THE RESULT UNDER COMMENT

M₂ = −Tr([H′, Iₓ]²) / Tr(Iₓ²)

Like spins: M₂ = (3/4) (μ₀/4π)² ħ² γ⁴ I(I+1) Σ (1 − 3cos²θ)²/r⁶
Unlike spins: M₂ = (1/3) (μ₀/4π)² ħ² γ_I² γ_S² S(S+1) Σ (1 − 3cos²θ)²/r⁶
Powder: the prefactors of Σ r⁻⁶ become 3/5 and 4/15.

Conventions. H′ is the truncated dipolar coupling divided by ħ, so it is an angular frequency. Iₓ is the x component of the total spin of the observed species. Each sum runs over the neighbours of one observed spin, and the observed spins are equivalent. θ is the angle between the internuclear vector and the static field, which lies along z.

THE PROBLEM

A model of a hydrogen-containing silicon nitride film holds isolated, rigid NH₂ groups in random orientation. The two hydrogen spins are called I, the nitrogen spin S. All three are assumed to have spin 1/2, with γ = gμ_N/ħ and assumed values g_I = 5.6 and g_S = 0.6. Both I–S distances equal d; the I–I distance is r. Dipolar coupling is the sole source of line width. The temperature is 77 K and the field 4 T.

The following data were made up for this exercise and rounded as readings are. They are second moments about the line centre, in cyclic frequency, with independent standard errors:

I line: F_I = 355 ± 6 kHz²
S line: F_S = 59.4 ± 1.8 kHz²

Wanted: d, r, the angle β between the two I–S bonds, and their errors.

COMMENT 1, on "M₂ = −Tr([H′, Iₓ]²)/Tr(Iₓ²)": where the minus sign comes from

For ħω₀ much smaller than k_BT, a 90° pulse leaves the observed species with a density-operator term proportional to Iₓ. Here ħω₀/k_BT is 1.1 × 10⁻⁴ for the I spins. In the rotating frame the normalised free induction decay is

G(t) = Tr(e^(iH′t) Iₓ e^(−iH′t) Iₓ) / Tr(Iₓ²).

Cyclic permutation under the trace shows that G(t) = G(−t). The line f(ω), with unit area and ω measured from its centre, is therefore even, and G(t) = ∫ f(ω) cos ωt dω. Two derivatives at t = 0 give M₂ = −G″(0).

The second derivative of the rotated Iₓ at t = 0 is −[H′, [H′, Iₓ]]. Since Tr([H′, A]B) = −Tr(A[H′, B]), it follows that G″(0) = Tr([H′, Iₓ]²)/Tr(Iₓ²). The commutator of two Hermitian operators is anti-Hermitian, so its square has a trace that is zero or negative. The minus sign makes M₂ zero or positive.

COMMENT 2, on "H′": why truncation comes before the trace

Write K_II = (μ₀/4π)ħγ_I² and K_IS = (μ₀/4π)ħγ_Iγ_S. The truncated coupling of a like pair is

a [I₁zI₂z − (I₁ₓI₂ₓ + I₁yI₂y)/2], with a = K_II(1 − 3cos²θ)/r³.

For an unlike pair it is c I_zS_z, with c = K_IS(1 − 3cos²θ)/d³.

In a like pair, the dropped terms change the total z component by one or two units. They admix states with amplitude of order K_II/(r³ω₀). This creates lines displaced by order ω₀, with intensity of order (K_II/(r³ω₀))². Intensity times squared displacement is of order (K_II/r³)², whatever the field. A trace taken with the full coupling would therefore include distant lines that do not belong to the measured one.

The excess can be found without an angular integral. Averaging over the pair axis at fixed Iₓ equals fixing the axis along z and averaging over the direction of the observed component. With b = K_II/r³, the full coupling is then b(I₁·I₂ − 3I₁zI₂z). The x and y components each give 9b²I(I+1)/3, and the z component gives zero. The mean is 2b²I(I+1). The truncated powder result is (3/5)b²I(I+1). The full trace is thus 10/3 times too large for the central line.

COMMENT 3, on "3/4" and "1/3": the commutators written out

Like pair. The scalar product I₁·I₂ commutes with the total Iₓ. Adding (a/2)I₁·I₂ to the coupling changes no commutator with Iₓ and turns it into (3a/2)I₁zI₂z. Then

[H′, Iₓ] = (3a/2) i (I₁yI₂z + I₁zI₂y).

Let q = I(I+1)/3, the trace of Iₓ² for one spin divided by its number of states. The two terms contribute equally, and their cross terms vanish because Tr(I_yI_z) = 0. The averaged numerator is (9a²/4)·2q², and the denominator for two spins is 2q. Hence M₂ = (9/4)a²q = (3/4)I(I+1)a².

Unlike pair. Here [cI_zS_z, Iₓ] = i c I_yS_z. The numerator is c²q·S(S+1)/3, the denominator is q, and M₂ = (1/3)S(S+1)c².

Several neighbours. A product of terms from two different pairs contains at least one spin operator standing alone, whose trace is zero. The squares therefore add, and no angle between two internuclear vectors enters M₂.

COMMENT 4, on the ratio 9/4: a check from energy levels

For two like spins 1/2, the triplet levels are a/4, a/4 and −a/2. The two allowed transitions lie at ±3a/4, so M₂ = 9a²/16, as Comment 3 gives for I = 1/2. Without the flip-flop terms the lines would lie at ±a/2, and M₂ would be a²/4, the unlike value. The flip-flop terms thus widen the doublet by 3/2 and raise its second moment by 9/4.

COMMENT 5, on "powder": the factor 4/5

With x = cos θ uniformly distributed between 0 and 1,

∫₀¹ (1 − 3x²)² dx = 1 − 2 + 9/5 = 4/5.

Multiplying 3/4 and 1/3 by 4/5 gives 3/5 and 4/15. For spin 1/2, the further factor 3/4 gives 9/20 per like neighbour and 1/5 per unlike neighbour.

COMMENT 6, on "neighbours of one observed spin": counting in the group

An I spin has one like neighbour and one unlike neighbour. The S spin has two unlike neighbours. The I–I coupling commutes with Sₓ, so it is absent from the second moment of the S line. Since M₂ = 4π²F,

4π²F_I = (9/20)K_II²/r⁶ + (1/5)K_IS²/d⁶
4π²F_S = (2/5)K_IS²/d⁶.

The unlike part of F_I is F_S/2. Subtraction isolates the like part, L = F_I − F_S/2.

COMMENT 7, on reading the formula backwards: the solution

d = [(2/5)K_IS²/(4π²F_S)]^(1/6)
r = [(9/20)K_II²/(4π²L)]^(1/6)

The data give L = 325.3 kHz², and from it

d = 1.020 Å
r = 1.650 Å.

The two bonds and the I–I vector form an isosceles triangle, so sin(β/2) = r/(2d). Inserting the distances gives

sin(β/2) = (1/2) [(9/8)(γ_I/γ_S)² F_S/L]^(1/6)
β = 107.9°.

The angle comes from closing the triangle, because the second moments contain no angle between bonds. A solution requires L > 0 and r < 2d, and both conditions hold here. These values belong to the model with its assumed g factors.

Whereas 2d falls markedly as F_S increases, r rises only slightly, as plotted here with F_I held at 355 kHz² and the g factors at g_I = 5.6 and g_S = 0.6. The curves meet at F_S = 175 kHz², where the triangle is flat, and beyond that value no triangle closes. The reading lies well inside the range that allows a solution.

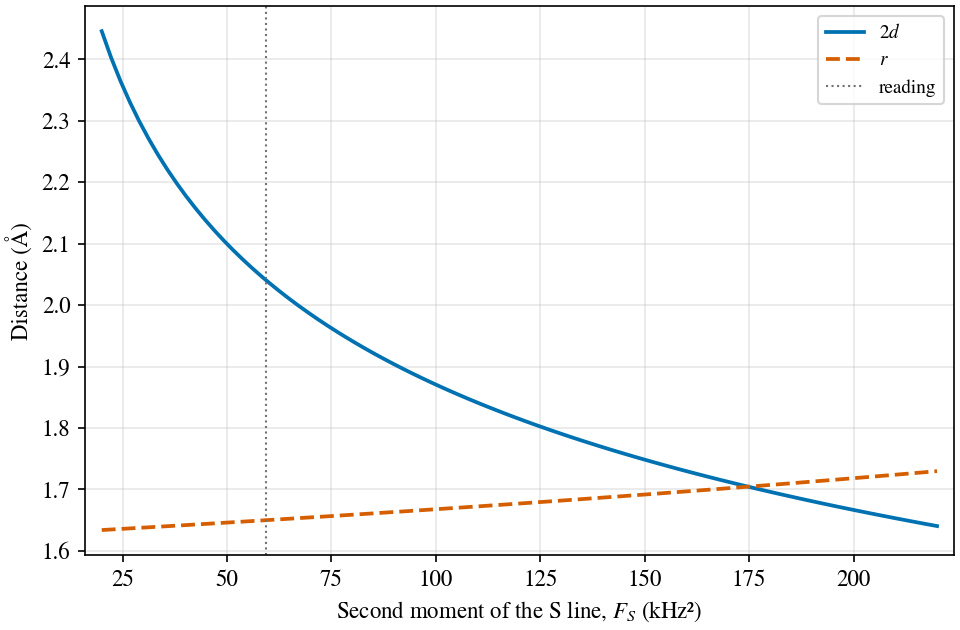

Two slips can be sized from the same formulas. Treating the I–I pair as unlike replaces 9/20 by 1/5 and multiplies r by (2/3)^(1/3), which would give 1.441 Å. Using F in place of M₂ omits 4π² and multiplies both distances by (2π)^(1/3) = 1.85, while β stays unchanged.

COMMENT 8, on the sixth power: how data errors carry through

Let δF_I and δF_S be small errors in the readings. Differentiating the logarithms of d and r gives

δd/d = −δF_S/(6F_S)
δr/r = −(δF_I − δF_S/2)/(6L).

With independent readings of standard errors σ_I and σ_S, the relative standard errors are

σ_d/d = σ_S/(6F_S)
σ_r/r = √(σ_I² + σ_S²/4)/(6L).

In numbers, σ_d = 0.0052 Å and σ_r = 0.0051 Å. As a check on the linear step, lowering F_S by a full σ_S and solving again raises d by 0.0052 Å.

The inferred distances are correlated although the readings are independent, because F_S enters both. A positive δF_S lowers d and, through the subtraction, raises r. Their correlation coefficient is

ρ = −(σ_S/2)/√(σ_I² + σ_S²/4) = −0.15.

For the angle, differentiating sin(β/2) = r/(2d) gives

δβ = 2 tan(β/2) (δr/r − δd/d).

The two relative errors enter with opposite signs, so the negative correlation adds to the variance:

σ_β = 2 tan(β/2) √[(σ_r/r)² + (σ_d/d)² − 2ρ(σ_r/r)(σ_d/d)].

This is 0.99°. Setting ρ = 0 would give the smaller value 0.93°.

COMMENT 9, on errors that do not average out

A common scale error multiplies F_I and F_S by 1 + ε. Then L is multiplied by the same factor, and both distances by (1 + ε)^(−1/6). The ratio F_S/L stays fixed, and so does β.

An omitted neighbour acts differently. Its contribution to a second moment is a square and cannot be negative. Suppose that I spins outside the group add small amounts P to F_I and Q to F_S. They are like neighbours of an I spin and unlike neighbours of the S spin. If their sum of inverse sixth powers of distance is the same from each spin of the group, then Q = (4/9)(γ_S/γ_I)²P. The value of L used above is too large by P − Q/2. To first order, r comes out too small by the fraction (P − Q/2)/(6L), and d by the fraction Q/(6F_S). For P equal to σ_I, the shifts are 0.0051 Å in r and 8.8 × 10⁻⁵ Å in d. The relative shift of r is the larger, so β comes out too small.

RESULT OF THE INVERSION

d = 1.020 ± 0.005 Å
r = 1.650 ± 0.005 Å
β = 107.9 ± 1.0°

The stated errors come from the two readings, with the g factors and the geometry of the model held fixed.